Gaussian moments as permanents, determinants, hafnians and Pfaffians

1. Statement

The normalised moments of a centred Gaussian weight are sums over pairings, each pair contributing one element of the inverse of the matrix in the exponent. The sum is a permanent for complex variables, a determinant for complex Grassmann variables, a hafnian for real variables and a Pfaffian for real Grassmann variables.

Matrix functions. Elements are written X_rs or X(r,s). For an n × n matrix, with σ running over the permutations of 1, …, n,

perm X = Σ_σ Π_r X(r,σ(r)),   det X = Σ_σ sgn(σ) Π_r X(r,σ(r)).

A pairing of 1, …, 2n is a set of pairs (r₁,s₁), …, (rₙ,sₙ) containing each number once, with the smaller number first in each pair. Its sign is that of the permutation (r₁,s₁,…,rₙ,sₙ). The hafnian of a symmetric 2n × 2n matrix is the sum of X(r₁,s₁)…X(rₙ,sₙ) over all pairings. The Pfaffian of an antisymmetric matrix is the same sum with the signs included. For n = 2,

Haf X = X₁₂X₃₄ + X₁₃X₂₄ + X₁₄X₂₃,
Pf X = X₁₂X₃₄ − X₁₃X₂₄ + X₁₄X₂₃.   (1)

Variables. For k = 1, …, N, a complex variable z_k with conjugate z̄_k is integrated over its plane, and a real variable x_k over its line. The Grassmann generators η_k, η̄_k and θ_k are independent and anticommute. Their derivatives act from the left, and their integrals obey ∫dθ 1 = 0 and ∫dθ θ = 1, the differential nearest the integrand acting first. The Grassmann measures are Π_k dη̄_k dη_k and dθ_N…dθ₁.

An expression such as z̄Az means Σ z̄_j A_jk z_k. For a weight W the average is ⟨F⟩ = ∫FW / ∫W, and G = A⁻¹. For index lists J = (j₁, j₂, …) and K = (k₁, k₂, …), in which indices may repeat, G[J,K] is the matrix with G(j_r,k_s) in row r and column s.

Theorem.

(a) For W = exp(−z̄Az), with A Hermitian and positive definite,

⟨z_j₁ … z_jₙ z̄_kₙ … z̄_k₁⟩ = perm G[J,K].   (2)

(b) For W = exp(−η̄Aη), with A invertible,

⟨η_j₁ … η_jₙ η̄_kₙ … η̄_k₁⟩ = det G[J,K].   (3)

(c) For W = exp(−xAx/2), with A real, symmetric and positive definite,

⟨x_j₁ … x_j₂ₙ⟩ = Haf G[J,J].   (4)

(d) For W = exp(−θAθ/2), with N = 2m and A antisymmetric and invertible, its elements real or complex,

⟨θ_j₁ … θ_j₂ₙ⟩ = Pf G[J,J].   (5)

Moments with unequal numbers of barred and unbarred factors vanish in (a) and (b), and odd moments vanish in (c) and (d). For any antisymmetric 2m × 2m matrix,

∫dθ₂ₘ…dθ₁ exp(+θAθ/2) = Pf A,   (Pf A)² = det A.   (6)

The exponents in (d) and (6) have opposite signs. Replacing A by −A shows that the moments of the weight exp(+θAθ/2) are (−1)ⁿ Pf G[J,J].

2. Proof

The Pfaffian integral. The products θ_jθ_k commute with one another and square to zero, so exp(θAθ/2) is the product of the factors 1 + A_jk θ_jθ_k over j < k. The integral selects the coefficient of θ₁…θ₂ₘ. A term contributes when its index pairs form a pairing, and putting its generators in ascending order produces the sign of that pairing. The sum is Pf A.

By the symplectic basis theorem, an invertible antisymmetric A equals BΩBᵀ, where Ω is block diagonal with m blocks whose rows are (0, 1) and (−1, 0). With θ′ = Bᵀθ the exponent becomes θ′₁θ′₂ + θ′₃θ′₄ + …, and the term of highest degree in the exponential is θ′₁…θ′₂ₘ = (det B) θ₁…θ₂ₘ. Hence Pf A = det B, while det A = (det B)² because det Ω = 1. Both (Pf A)² and det A are polynomials in the elements of A, so their equality extends to singular A by continuity.

Normalisations. Unitary or orthogonal diagonalisation gives ∫W = π^N/det A in (a) and ∫W = (2π)^(N/2)/√(det A) in (c). In (b) the weight is Π_k [1 + (Aη)_k η̄_k], whose term of highest degree is (det A) Π_k η_k η̄_k, so ∫W = det A. In (d), equation (6) gives ∫W = (−1)ᵐ Pf A. Under the stated conditions none of these is zero.

One recursion for four cases. Let φ stand for z, η, x or θ, with φ̄ = φ in the real cases. In all four,

∂W/∂φ̄_k = −(Aφ)_k W.

In (c) the factor 1/2 cancels by the symmetry of A, and in (d) by its antisymmetry together with the anticommutation of the generators. The integral of a derivative vanishes: for commuting variables because W decays as a Gaussian, and for Grassmann variables because the derivative lacks the generator concerned. The weight W is even and commutes with every factor. Integrating ∂(WF)/∂φ̄_k for a polynomial F therefore gives ⟨(Aφ)_k F⟩ = ⟨∂F/∂φ̄_k⟩, and multiplication by G gives

⟨φ_j F⟩ = Σ_k G_jk ⟨∂F/∂φ̄_k⟩.   (7)

Put ζ = +1 for commuting and ζ = −1 for Grassmann variables. In the complex cases, call the moment C(J,K) and take for F everything after its first factor. To reach the barred factor with index k_s, the derivative passes (n − 1) + (n − s) factors, which gives the sign ζ^(s−1). Thus

C(J,K) = Σ_s ζ^(s−1) G(j₁,k_s) C(J without j₁, K without k_s),

with s = 1, …, n. This is the expansion along the first row of a permanent for ζ = +1 and of a determinant for ζ = −1.

In the real cases, call the moment C(J). The derivative passes s − 2 factors to reach position s, so

C(J) = Σ_s ζ^s G(j₁,j_s) C(J without j₁ and j_s),

with s = 2, …, 2n. This sorts the pairings by the partner of the first position, with the signs of the hafnian or of the Pfaffian. Induction from ⟨1⟩ = 1 proves (2) to (5).

The remaining moments vanish by symmetry. Weight and measure are unchanged by φ → e^(iα)φ, φ̄ → e^(−iα)φ̄ in the complex cases, and by φ → −φ in the real cases.

3. Smallest integrals

Two variables. Let A have diagonal elements a and off-diagonal elements c, both real, with a > |c|. With Δ = a² − c², the inverse has G₁₁ = G₂₂ = a/Δ and G₁₂ = G₂₁ = −c/Δ. The theorem gives

⟨z₁z₂z̄₂z̄₁⟩ = G₁₁G₂₂ + G₁₂² = (a² + c²)/Δ²,
⟨η₁η₂η̄₂η̄₁⟩ = G₁₁G₂₂ − G₁₂² = 1/Δ,
⟨x₁x₁x₂x₂⟩ = G₁₁G₂₂ + 2G₁₂² = (a² + 2c²)/Δ².

For a direct evaluation, the combinations φ± = (φ₁ ± φ₂)/√2 factorise the weight into single modes with second moments g± = 1/(a ± c). A single mode has ⟨z²⟩ = 0, ⟨|z|⁴⟩ = 2g² and ⟨x⁴⟩ = 3g². For commuting variables φ₁φ₂ = (φ₊² − φ₋²)/2, whereas η₁η₂ = η₋η₊. The three moments are then

(g₊² + g₋²)/2,   g₊g₋,   (3g₊² + 3g₋² − 2g₊g₋)/4,

which reduce to the expressions above. For a = 2 and c = 1 they are 0.556, 0.333 and 0.667.

Four real Grassmann generators. Four is the least number of generators that allows a nonzero fourth moment. The weight is the terminating series

W = 1 − Σ_(j<k) A_jk θ_jθ_k + (Pf A) θ₁θ₂θ₃θ₄.

Multiplying by θ_jθ_k and selecting the coefficient of θ₁θ₂θ₃θ₄ gives

⟨θ₁θ₂⟩ = −A₃₄/Pf A,   ⟨θ₃θ₄⟩ = −A₁₂/Pf A,
⟨θ₁θ₃⟩ = +A₂₄/Pf A,   ⟨θ₂θ₄⟩ = +A₁₃/Pf A,
⟨θ₁θ₄⟩ = −A₂₃/Pf A,   ⟨θ₂θ₃⟩ = −A₁₄/Pf A.

The antisymmetric matrix of these moments, multiplied by A, is the unit matrix, so it is G. The constant term of W gives the fourth moment,

⟨θ₁θ₂θ₃θ₄⟩ = 1/Pf A.   (8)

Inserting the six second moments into (1) gives Pf G = Pf A/(Pf A)² = 1/Pf A, as (5) requires.

4. Four Majorana modes in a nanowire pair

Model. Each of two InAs–Al nanowires is represented by two Majorana operators at its ends: γ₁ and γ₂ for the first wire, γ₃ and γ₄ for the second. They are Hermitian, obey γ_jγ_k + γ_kγ_j = 2δ_jk, and act on a space of four states. The Hamiltonian is

H = (i/2) Σ_(j<k) h_jk γ_jγ_k,

with h real and antisymmetric and Pf h ≠ 0. The state is thermal, with β = 1/(k_B T) and ⟨F⟩_T = Tr(e^(−βH) F)/Tr e^(−βH). The trace runs over all four states, so both fermion parities are populated. The wire parities are −iγ₁γ₂ and −iγ₃γ₄, and their product is the total parity P = −γ₁γ₂γ₃γ₄.

Result. Define the real antisymmetric matrix M by M_jk = ⟨−iγ_jγ_k⟩_T for j ≠ k. Thermal averages of products of distinct Majorana operators equal the moments (5) with G = iM = tanh(iβh/2). In particular,

⟨P⟩_T = Pf M = M₁₂M₃₄ − M₁₃M₂₄ + M₁₄M₂₃.   (9)

Derivation from the theorem. The anticommutation rules give [H, γ_k] = −i Σ_j h_kj γ_j, and hence e^(βH) γ e^(−βH) = e^(−iβh) γ for the column γ of the four operators. By the cyclic property of the trace,

⟨γ_k F + Fγ_k⟩_T = Σ_j (1 + e^(−iβh))_kj ⟨γ_j F⟩_T.

If F is a product of an odd number of distinct Majorana operators, then γ_k F + Fγ_k = 2∂_k F, where ∂_k removes γ_k with the sign of a left Grassmann derivative. Since 2(1 + e^(−iβh))⁻¹ = 1 + tanh(iβh/2),

⟨γ_j F⟩_T = Σ_k (δ_jk + G_jk) ⟨∂_k F⟩_T,   G = tanh(iβh/2).

When γ_j does not occur in F, the term δ_jk contributes nothing, and this is the recursion (7). The matrix G is antisymmetric because tanh is odd. It is invertible because the Hermitian matrix ih has no zero eigenvalue. Case (d) therefore applies with A = G⁻¹. It gives ⟨γ_jγ_k⟩_T = G_jk for j ≠ k, so that G = iM, and ⟨γ₁γ₂γ₃γ₄⟩_T = Pf(iM) = −Pf M, which is (9).

Direct solution. Define the vector operator

S = (−iγ₂γ₃, −iγ₃γ₁, −iγ₁γ₂),   so that   PS = (−iγ₁γ₄, −iγ₂γ₄, −iγ₃γ₄).

The components of S commute with P and multiply like Pauli matrices. With u = (h₂₃, −h₁₃, h₁₂) and v = (h₁₄, h₂₄, h₃₄),

H = −(u + Pv)·S/2.

Each parity sector P = ±1 is thus a two-level system in the field u ± v. Write u ± v = b± n±, with b± ≥ 0 and unit vectors n±. The even levels are −b₊/2 and +b₊/2, and the odd levels are −b₋/2 and +b₋/2. Since u·v = Pf h,

b₊² − b₋² = 4 Pf h.   (10)

Put y± = βb±/2 and D = cosh y₊ + cosh y₋. In each sector e^(−βH) = cosh y± + (n±·S) sinh y±. The partition function is 2D, and

⟨P⟩_T = (cosh y₊ − cosh y₋)/D,   (11)
⟨S⟩_T = (n₊ sinh y₊ + n₋ sinh y₋)/D = (M₂₃, −M₁₃, M₁₂),
⟨PS⟩_T = (n₊ sinh y₊ − n₋ sinh y₋)/D = (M₁₄, M₂₄, M₃₄).   (12)

By (1), the scalar product of the two vectors in (12) is Pf M. The terms in n₊·n₋ cancel, and cosh²y − sinh²y = 1 gives

Pf M = (sinh²y₊ − sinh²y₋)/D² = (cosh²y₊ − cosh²y₋)/D² = ⟨P⟩_T.

This reproduces (9) without use of the theorem. By (10) and (11), the mean parity has the sign of Pf h at every finite temperature and tends to that sign, +1 or −1, as T → 0.

5. Numerical example

The six couplings below are assumed parameters, so the results are those of the model. The temperature is 0.1 K, corresponding to k_B T = 0.00862 meV. The last column follows from (12).

Pair jk | Assumed h_jk (meV) | M_jk
12 (first wire) | 0.02 | 0.7012
34 (second wire) | 0.016 | 0.6034
13 (between wires) | 0.012 | 0.3053
24 (between wires) | 0.01 | 0.2328
14 (between wires) | 0.002 | 0.0843
23 (between wires) | 0.004 | 0.1332

The level splittings are b₊ = 0.0366 meV and b₋ = 0.0224 meV, so the ground state is even. With y₊ = 2.121 and y₋ = 1.303, the sum over levels (11) gives ⟨P⟩_T = 0.3632. The three pairings in (9) give

Pf M = 0.4231 − 0.0711 + 0.0112 = 0.3632.

The first term is the product of the mean parities of the two wires. The other two together, -0.0599, are therefore the covariance of these parities.

The determinant of M is 0.1319, the square of Pf M, as (6) requires. The associated Grassmann weight has A = −iM⁻¹ and Pf A = −2.753. By (8) its fourth moment is -0.3632, which equals ⟨γ₁γ₂γ₃γ₄⟩_T = −⟨P⟩_T.

6. Role of the Gaussian premise

Add the quartic term −UP/2 to H. It multiplies the Boltzmann weights of the sectors P = ±1 by e^(±w), with w = βU/2. In (11) and (12), cosh y± and sinh y± both acquire these factors, and D becomes D_U = e^w cosh y₊ + e^(−w) cosh y₋. The same scalar product now gives

⟨P⟩_T − Pf M = (e^(2w) − e^(−2w))/D_U² = 2 sinh(βU)/D_U².

For an assumed U = 0.01 meV and the other parameters unchanged, ⟨P⟩_T = 0.7446 and Pf M = 0.7063, a difference of 0.0384. At finite temperature the Pfaffian relation (9) holds for U = 0 and fails for every U ≠ 0.

The coupling U is varied through both signs in the plot of ⟨P⟩_T, Pf M and their difference, with T = 0.1 K and the six h_jk held fixed. The mean parity and the Pfaffian cross only at U = 0, where both equal 0.3632, and elsewhere their difference has the sign of U. At large |U| one parity sector dominates and ⟨P⟩_T approaches ±1, while Pf M levels off short of these values, further from them on the odd side, whose level splitting is smaller.

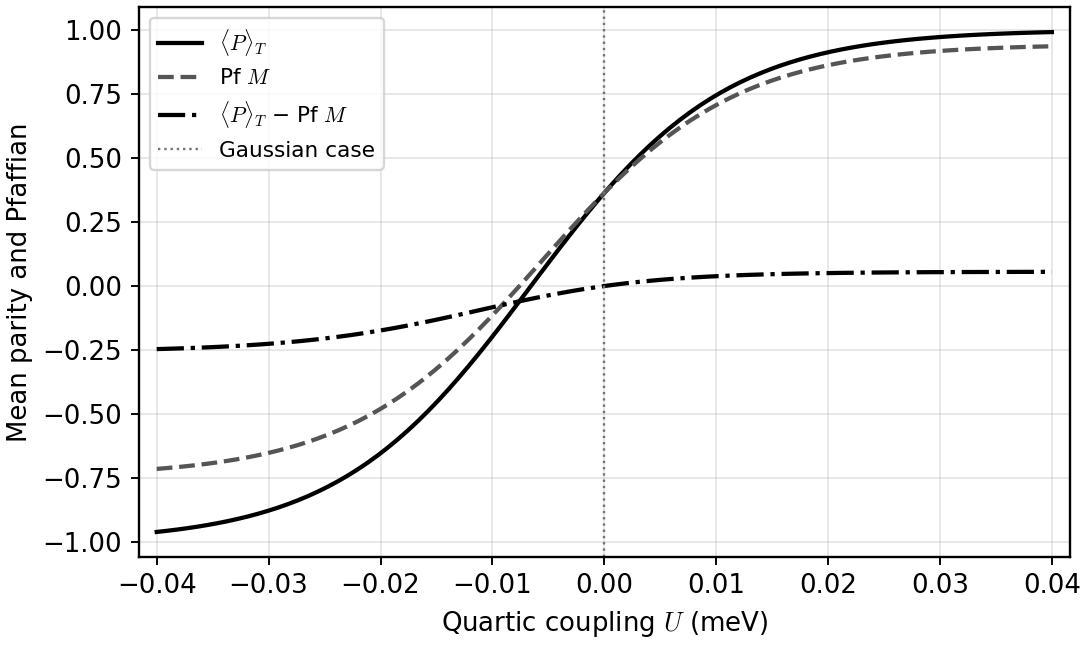

